# Edge shear under a round germanium die: which way does it move, and how far?

A round germanium window die is bonded to a round aluminium mount of the same radius and then cooled. The mount contracts more than the die, and the adhesive between them is sheared. The question is how the shear stress at the edge responds when one condition is changed and all others are kept:

1. the cooling is doubled, or replaced by equal heating;
2. the adhesive joint is made twice as thick;
3. the radius of die and mount is doubled;
4. the die is made twice as thick;
5. the mount is made twice as thick.

Each answer is first predicted from a sensitivity exponent and then calculated from the full formula.

## Premises and signs

Index 1 denotes the die, index 2 the mount. Both are linear elastic discs of radius $R$, thickness $h_i$, Young's modulus $E_i$ and common Poisson ratio $\nu$, with $0<\nu<1/2$. They are held flat, are in plane stress, and have radial displacements $u_i(r)$ that are uniform through their thickness. Their rims are free of radial force.

The adhesive has thickness $t$ and shear modulus $G$. It carries the shear stress

$$\tau=\frac{u_1-u_2}{K},\qquad K=\frac{t}{G}.$$

Positive $\tau$ pulls the die inward and the mount outward. The temperature change $\Delta T$ is counted from the stress-free state, so cooling is negative. With $\Delta\alpha=\alpha_1-\alpha_2$, the mismatch strain is $\varepsilon=\Delta\alpha\,\Delta T$. Here $\alpha_1<\alpha_2$, so cooling gives $\varepsilon>0$.

## From force balance to the shear stress

The radial force per unit length in disc $i$ is

$$N_{r,i}=\frac{E_ih_i}{1-\nu^2}\left[u_i'+\nu\frac{u_i}{r}-(1+\nu)\alpha_i\Delta T\right].$$

The hoop force $N_{\theta,i}$ follows by exchanging $u_i'$ and $u_i/r$. Radial balance reads

$$N_{r,i}'+\frac{N_{r,i}-N_{\theta,i}}{r}=\pm\tau,$$

with the plus sign for the die and the minus sign for the mount. Inserting the forces gives

$$\frac{E_ih_i}{1-\nu^2}\left(u_i''+\frac{u_i'}{r}-\frac{u_i}{r^2}\right)=\pm\tau .$$

Divide each equation by its stiffness and subtract. The slip $\delta=u_1-u_2$ then obeys

$$\delta''+\frac{\delta'}{r}-\frac{\delta}{r^2}=k^2\delta,\qquad k^2=\frac{S}{K},\qquad S=(1-\nu^2)\left[\frac{1}{E_1h_1}+\frac{1}{E_2h_2}\right].$$

The solution that is finite at the centre is $\delta=A\,I_1(kr)$, with $I_n$ the modified Bessel functions. Setting both rim forces to zero and subtracting the two conditions gives

$$\delta'(R)+\nu\frac{\delta(R)}{R}=(1+\nu)\varepsilon .$$

With $I_1'(x)=I_0(x)-I_1(x)/x$ this fixes $A$, and

$$\tau(r)=\frac{(1+\nu)\,\Delta\alpha\,\Delta T\;I_1(kr)}{K\left[k\,I_0(kR)-(1-\nu)I_1(kR)/R\right]} .$$

Since $I_1$ increases with its argument, the magnitude of the shear stress is largest at the edge.

## One curve and one exponent

Write $x=kR$ and $\rho=I_0(x)/I_1(x)$. The edge stress becomes

$$\tau(R)=\frac{(1+\nu)\varepsilon}{\sqrt{SK}}\,g(x),\qquad g(x)=\frac{1}{\rho-(1-\nu)/x}.$$

Two limits show what competes:

- **Small $x$.** Here $g\to x/(1+\nu)$, so $\tau(R)\to\varepsilon R/K$. The discs contract freely, and the joint takes up the whole difference of their rim displacements.
- **Large $x$.** Here $g\to1$, so $\tau(R)\to(1+\nu)\varepsilon/\sqrt{SK}$. The radius has dropped out.

Between these limits the local exponent $n=d\ln g/d\ln x$ measures the response. From $\rho'=1-\rho^2+\rho/x$ it is

$$n=g\left[x(\rho^2-1)-\rho-\frac{1-\nu}{x}\right].$$

It tends to 1 for small $x$ and to 0 for large $x$. Because $x=R\sqrt{S/K}$, the same $n$ serves every change:

$$\frac{\partial\ln\tau(R)}{\partial\ln R}=n,\qquad
\frac{\partial\ln\tau(R)}{\partial\ln K}=-\frac{1+n}{2},\qquad
\frac{\partial\ln\tau(R)}{\partial\ln S}=-\frac{1-n}{2}.$$

The disc thicknesses enter through $S$. Let $f$ be the die's share of it,

$$f=\frac{1/(E_1h_1)}{1/(E_1h_1)+1/(E_2h_2)} .$$

The exponent for $h_1$ is then $f(1-n)/2$, and that for $h_2$ is $(1-f)(1-n)/2$.

## The starting point

The die has a radius of 10 mm and a thickness of 1 mm. The mount is 3 mm thick and the joint 0.1 mm. The assembly is cooled by 40 K from its stress-free state. Two parameters of the model are assumed: an adhesive shear modulus of 0.2 GPa and a common Poisson ratio of 0.3. The stresses below are therefore those of the model.

The linear expansion coefficients are 5.7 ppm/K for germanium and 23.1 ppm/K for aluminium (compiled values, Kaye and Laby Online), taken as constant over the cooling.

**Modulus of the die.** Let the die be a (111) crystal. For a unit direction with components $l,m,p$ in a cubic crystal,

$$\frac1E=s_{11}-2\left(s_{11}-s_{12}-\frac{s_{44}}{2}\right)(l^2m^2+m^2p^2+p^2l^2),$$

where $s_{ij}$ are the elastic compliances. In the (111) plane $l+m+p=0$, which makes the last bracket equal to 1/4 for every direction. In terms of the stiffnesses,

$$\frac1{E_1}=\frac{C_{11}}{2(C_{11}-C_{12})(C_{11}+2C_{12})}+\frac1{4C_{44}} .$$

With $C_{11}$, $C_{12}$ and $C_{44}$ of 129, 48 and 67 GPa (compiled values, Råsander 2015), $E_1$ is 138 GPa.

**Modulus of the mount.** Let the mount consist of randomly oriented grains under equal strain. The Voigt averages are $B=(C_{11}+2C_{12})/3$ for the bulk modulus and $G_V=(C_{11}-C_{12}+3C_{44})/5$ for the shear modulus, and $E_2=9BG_V/(3B+G_V)$. The stiffnesses 106.75, 60.41 and 28.34 GPa (compiled values, Blaschke) give 70.7 GPa.

These inputs lead to:

| Quantity | Value |
|---|---|
| Mismatch strain $\varepsilon$ | 6.96 × 10⁻⁴ |
| Joint compliance $K$ | 0.500 mm/GPa |
| $k$ | 0.148 per mm |
| $x=kR$ | 1.48 |
| Exponent $n$ | 0.486 |
| Die's share $f$ | 0.606 |
| Edge stress $\tau(R)$ | 10.0 MPa |

The exponent lies between 0 and 1, so the assembly sits between the two limits.

## Prediction by reasoning

**Cooling.** The stress is proportional to $\Delta T$. Doubling the cooling doubles it. Heating by the same amount keeps its magnitude and reverses its sign: the adhesive then pulls the die outward.

**Joint thickness.** A thicker joint is more compliant, so the stress falls. The discs are then less constrained and the slip grows, which gives back part of the relief. The exponent $-(1+n)/2$ lies between $-1$ and $-1/2$. Doubling $t$ should leave more than half of the stress, but less than $1/\sqrt2$ of it.

**Radius.** A larger disc accumulates more mismatch on the way to its rim, so the stress rises. The joint also strains the discs and thereby limits the slip. With $0<n<1$, doubling $R$ should raise the stress by less than a factor of 2.

**Die thickness.** A thicker die is strained less by the same shear. More of the mismatch is left to the adhesive, and the stress rises. The exponent $f(1-n)/2$ is below 1/2, so this response is weaker than proportional.

**Mount thickness.** The sign is the same. Since $f$ exceeds 1/2, the mount contributes less to $S$ than the die does, and doubling its thickness should have the smaller effect.

## Calculation

The estimate raises 2 to the exponent at the starting point. The full factor is the ratio of the edge stresses from the complete formula.

| Doubled quantity | Estimated factor | Full factor | New edge stress (MPa) |
|---|---|---|---|
| Cooling | 2 | 2 | 20.1 |
| Joint thickness | 0.598 | 0.577 | 5.80 |
| Radius | 1.40 | 1.22 | 12.2 |
| Die thickness | 1.11 | 1.09 | 10.9 |
| Mount thickness | 1.07 | 1.05 | 10.6 |

All predicted signs and bounds hold. For the thicker joint, the slip at the edge changes by twice the stress factor, that is by a factor of 1.15. It grows while the stress falls, as argued.

How does the edge stress respond when a quantity is changed by a factor other than 2? The full formula is plotted with one quantity scaled at a time and the others held at $R$ = 10 mm, $h_1$ = 1 mm, $h_2$ = 3 mm, $t$ = 0.1 mm and a cooling of 40 K, with $G$ = 0.2 GPa and $\nu$ = 0.3 throughout. All curves meet at the starting point; only the one for the joint thickness falls, and the one for the radius rises at first but then flattens, while the one for the cooling stays straight.

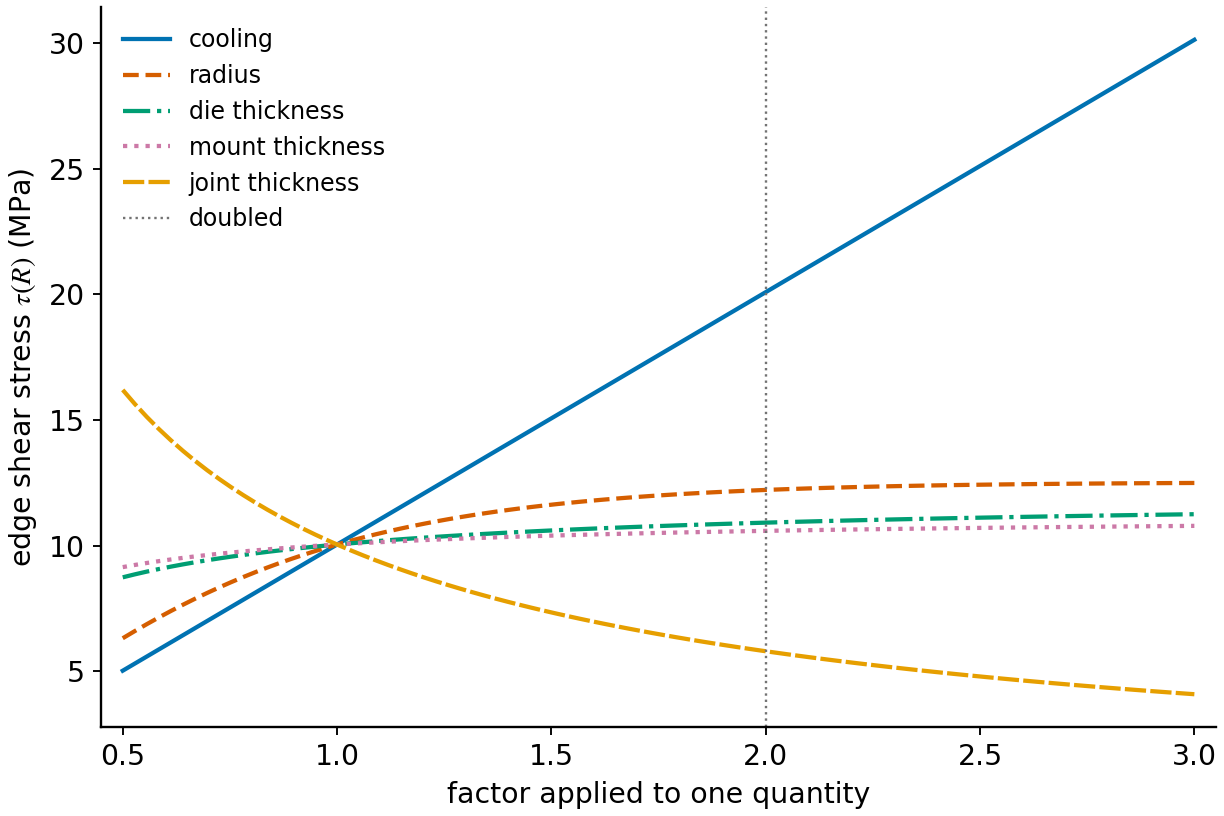

The estimate for the radius is too high because $n$ changes along the way: it has dropped to 0.110 when the radius has doubled. A better single exponent is the one halfway on the logarithmic scale, at $\sqrt2\,x$. There $n$ is 0.274, and the estimated factor becomes 1.21, closer to the full result.

## A change of sign for large dies

Does a larger radius keep raising the edge stress? For large $x$, $\rho=1+1/(2x)+\dots$, and therefore

$$g(x)=1+\frac{1/2-\nu}{x}+\dots$$

For $\nu<1/2$ the curve approaches 1 from above. It starts from 0 at $x=0$, so it must pass through a maximum, at which $n=0$. Beyond that maximum the response to radius is negative.

For the assumed Poisson ratio the maximum is at $x$ = 5.42, where $g$ exceeds its limit by 2.1 percent. In the present stack this corresponds to a radius of 36.7 mm. Doubling the radius from there lowers the edge stress by 0.60 percent. The sign has changed, but the effect is smaller than that of any doubling in the table.

## Using the exponents: a thicker joint for a larger die

Suppose the radius is doubled and the edge stress must stay at its original value. By what factor $m$ must the joint thickness grow?

**Reasoning.** The radius contributes $2^n$ and the joint $m^{-(1+n)/2}$. Their product is 1 when

$$m=2^{2n/(1+n)} .$$

With the halfway exponent from above, this gives 1.35.

**Calculation.** The new argument is $2x/\sqrt m$, and the condition of unchanged stress is

$$\frac{g(2x/\sqrt m)}{\sqrt m}=g(x).$$

Its solution is $m$ = 1.41, or a joint of 0.141 mm. The joint needs less than twice its original thickness, because at this radius the stress responds more strongly to the joint than to the radius.